Dear colleague,

You want to turn the electrical resistivity of a pure, cold metal line into an electronic thermal conductivity. The conversion factor is the Lorenz ratio L = κρ/T, where κ is the electronic thermal conductivity and ρ the electrical resistivity. Elastic scattering gives L₀ = π²k_B²/(3e²). Here is what inelastic scattering by phonons does to it in the Bloch model. The result is

L₀/L = 1 + (3/π²)(k_F/q_D)²(θ/T)² − J₇/(2π²J₅),

Jₙ = ∫ xⁿ exp(x)/(exp(x) − 1)² dx, from x = 0 to x = θ/T.

PREMISES

1. The electrons are free and degenerate, with energy ε = ħ²k²/(2m), Fermi wavenumber k_F, chemical potential μ and charge −e.

2. The phonons have ω = cq up to the Debye wavenumber q_D, where q_D < 2k_F, and ħcq_D = k_Bθ. They stay in thermal equilibrium at the local temperature.

3. An electron absorbs or emits one phonon, without umklapp and without spin flip. The squared matrix element depends on q alone and is proportional to q.

4. I keep the leading order as k_BT/μ and k_Bθ/μ tend to zero, with T/θ and k_F/q_D fixed.

5. The Boltzmann equation is solved within two trial functions, given below. L is the Lorenz ratio of that solution.

Sums over k include spin. V is the volume, u is a unit vector along the driving field or gradient, and f₀ is the Fermi function.

STEP 1. THE LINEAR EQUATION

Write f = f₀ + (−∂f₀/∂ε)Φ, where −∂f₀/∂ε = f₀(1 − f₀)/(k_BT). To first order this means

f/(1 − f) = [f₀/(1 − f₀)](1 + Φ/(k_BT)).

Let W(k,k′) be the transition rate from k to k′. The net rate out of k is

Σ′ (1 − f)(1 − f′)[W(k,k′) f/(1 − f) − W(k′,k) f′/(1 − f′)],

where Σ′ runs over k′. The square bracket vanishes in equilibrium by detailed balance, so its first-order part is multiplied by equilibrium factors. The net rate out becomes

(PΦ)(k) = (1/k_BT) Σ′ Γ(k,k′)[Φ(k) − Φ(k′)], with Γ = f₀(1 − f₀′)W(k,k′) = Γ(k′,k).

Let E be the electric field plus ∇μ/e, and let E and ∇T denote components along u. The drift terms then give

PΦ = X, X = −(−∂f₀/∂ε)(v·u)[eE + (ε − μ)∇T/T].

With ⟨a,b⟩ = Σ a(k)b(k), the symmetry of Γ gives

⟨φ,Pψ⟩ = (1/2k_BT) ΣΣ′ Γ (φ − φ′)(ψ − ψ′).

STEP 2. TWO TRIAL FUNCTIONS

Let η = (ε − μ)/(k_BT), and take

φ₁ = k·u, φ₂ = η k·u.

The first shifts the Fermi sphere. The second shifts electrons above and below μ in opposite directions. Set Φ = a₁φ₁ + a₂φ₂ and require PΦ = X after projection on each function. Write Pᵢⱼ = ⟨φᵢ,Pφⱼ⟩. Step 4 shows that P₁₂ vanishes at leading order, so the two projections decouple.

Define A = Σ (−∂f₀/∂ε)(v·u)(k·u). For a field alone, ⟨φ₁,X⟩ = −eEA, hence a₁ = −eEA/P₁₁. The current density is −(e/V)a₁A, so

1/ρ = e²A²/(V P₁₁).

For a temperature gradient alone, the overlap with φ₂ contains η². Since (v·u)(k·u) and the density of states are smooth across the thermal window, and

∫ η² (−df₀/dη) dη = π²/3 over all η,

we have ⟨φ₂,X⟩ = −k_B∇T (π²/3)A and a₂ = −k_B∇T (π²/3)A/P₂₂. The heat current density is (k_BT/V)a₂(π²/3)A, so

κ = k_B²T (π²/3)²A²/(V P₂₂).

The gradient's overlap with φ₁ is odd in η and vanishes at leading order. Thus a₁ = 0 at E = 0, and the charge current carried by φ₂ vanishes for the same reason. This κ therefore satisfies the usual condition of zero charge current.

Multiplying κ by ρ/T removes A and V:

L = (k_B²/e²)(π²/3)² P₁₁/P₂₂, or L₀/L = (3/π²) P₂₂/P₁₁.

STEP 3. WHAT ONE COLLISION CHANGES

Each pair of states appears twice in ΣΣ′, once as absorption and once as emission. Counting absorptions alone cancels the factor 1/2. In an absorption k′ = k + q and η′ = η + z, where z = ħω/(k_BT).

The model is isotropic, so averaging over joint rotations of k and k′ replaces (w·u)² by |w|²/3 for any vector w formed from them. For φ₁ the relevant square is |k − k′|² = q². For φ₂ put |k| = |k′| = k_F, which gives k·k′ = k_F² − q²/2. Then

|ηk − η′k′|² = η²k_F² + η′²k_F² − 2ηη′(k_F² − q²/2)
= k_F²z² + η(η + z)q².

The first term does not require a large change of direction. The second term is the effect of turning the electron.

STEP 4. THE ENERGY INTEGRALS

With f(η) = 1/(exp(η) + 1), detailed balance gives f(η′)[1 − f(η)] = exp(−z) f(η)[1 − f(η′)]. Subtracting the two products yields

f(η)[1 − f(η + z)] = [f(η) − f(η + z)]/(1 − exp(−z)).

The integral of f(η) − f(η + z) over all η is z. Next set η = s − z/2, so that η(η + z) = s² − z²/4, and write

f(s − z/2) − f(s + z/2) = ∫ [−f′(s + y)] dy, from y = −z/2 to z/2,

where f′ is the derivative of f. Integrating s² against −f′(s + y) gives π²/3 + y². Integrating this over y gives π²z/3 + z³/12, and the term −z²/4 contributes −z³/4. Therefore

∫ [f(η) − f(η + z)] η(η + z) dη = z(π²/3 − z²/6).

The mixed element P₁₂ contains (k − k′)·(ηk − η′k′) = (η + η′)q²/2 = s q². This is odd in s, while f(s − z/2) − f(s + z/2) is even. Its integral vanishes, as Step 2 required.

STEP 5. THE PHONON SUM

For fixed q, let C be the cosine of the angle between k and q. Energy conservation reads

ħ²(2kqC + q²)/(2m) = ħω.

The derivative of the left side with respect to C is ħ²kq/m, so integrating the energy delta function over C gives m/(ħ²kq). Its root is C = mc/(ħk) − q/(2k). At k = k_F the first part is k_Bθ(k_F/q_D)/(2μ), which tends to zero by premise 4. Since q_D < 2k_F, all phonons below q_D can take part.

The weight in q now consists of q² dq from the phonon sum, q from the matrix element, 1/q from the angle, and the occupation 1/(exp(z) − 1). The energy integral supplies z/(1 − exp(−z)), and φ₁ supplies q². Because q = q_D(T/θ)z,

P₁₁ ∝ (T/θ)⁵ ∫ z⁵/[(exp(z) − 1)(1 − exp(−z))] dz = (T/θ)⁵J₅,

with z running from 0 to θ/T. For P₂₂ the same weight applies, but q² is replaced by

k_F²z² + q²(π²/3 − z²/6) = q²[(k_F/q_D)²(θ/T)² + π²/3 − z²/6].

Multiplication by 3/π² turns the square bracket into

1 + (3/π²)(k_F/q_D)²(θ/T)² − z²/(2π²).

The first two terms multiply J₅. The last has two more powers of z and gives J₇. Division by P₁₁ produces the formula stated at the start.

STEP 6. LIMITS AND SIGN

At high temperature exp(x)/(exp(x) − 1)² tends to 1/x². Hence J₅ → (θ/T)⁴/4, J₇ → (θ/T)⁶/6, and J₇/J₅ → (2/3)(θ/T)². Both corrections vanish as T⁻², and L → L₀.

At low temperature J₅ → 5! ζ(5) and J₇ → 7! ζ(7), where ζ is the Riemann zeta function. Their ratio is finite while (θ/T)² diverges, so

L → L₀ (π²/3)(q_D/k_F)²(T/θ)².

This is the T² fall of L in a pure cold metal.

The sign holds at any finite temperature. Since x ≤ θ/T in the integrals, J₇/J₅ ≤ (θ/T)². Since q_D < 2k_F, also (k_F/q_D)² > 1/4. Together these give L₀/L − 1 > (θ/T)²/(4π²), so L lies below L₀.

The word "pure" matters. Add static defects that scatter elastically at a rate smooth in energy. For them |ηk − ηk′|² = η²|k − k′|², so their contribution to P₂₂ is π²/3 times that to P₁₁. Let ρ_d and ρ_p be the defect and phonon parts of the resistivity, and Y the phonon value of L₀/L found above. The contributions to P₁₁ and P₂₂ add, giving

L₀/L = (ρ_d + Yρ_p)/(ρ_d + ρ_p).

At low temperature ρ_p ∝ T⁵ and Yρ_p ∝ T³. With any fixed ρ_d > 0, L therefore returns to L₀ as T → 0.

ILLUSTRATION: PURE ALUMINIUM WIRING AT 40 K

Treat the line as a bulk metal without defect, surface or grain-boundary scattering. For θ I use the compiled Debye temperature of aluminium, 428 K (listed by Wikipedia, temperature not stated). I assume 3 free electrons per atom. With n atoms per volume and one atom per primitive cell, k_F³ = 3π²n × 3 and q_D³ = 6π²n, so

k_F/q_D = (3/2)^(1/3) = 1.145.

This satisfies q_D < 2k_F. The remaining values are:

θ/T = 10.70
J₅ = 119.1
J₇ = 4257
second term, (3/π²)(k_F/q_D)²(θ/T)² = 45.60
third term, J₇/(2π²J₅) = 1.812

Hence L₀/L = 1 + 45.60 − 1.812 = 44.79, or L/L₀ = 0.0223. With L₀ = 2.443 × 10⁻⁸ V²/K², the model gives L = 5.45 × 10⁻¹⁰ V²/K². The limiting T² law alone would give L/L₀ = 0.0219; the full expression lies 1.8 percent above it.

The full expression for L/L₀ is compared with the limiting T² law as the temperature varies, with θ = 428 K and 3 free electrons per atom held fixed. The two nearly coincide at the cold end. On warming, the full ratio bends below the law and approaches the elastic value from below, whereas the law crosses that value at 270 K and keeps rising.

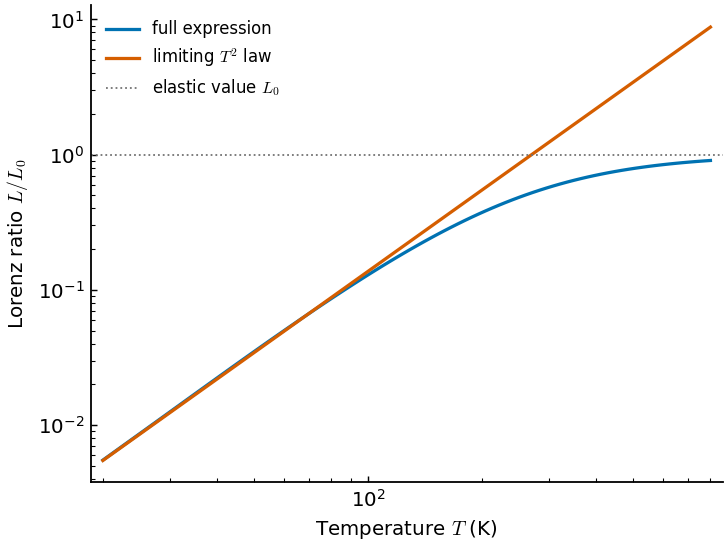

For your conversion, κ = LT/ρ. Inserting L₀ instead of L at this temperature would overstate the model's electronic thermal conductivity by a factor of 44.8.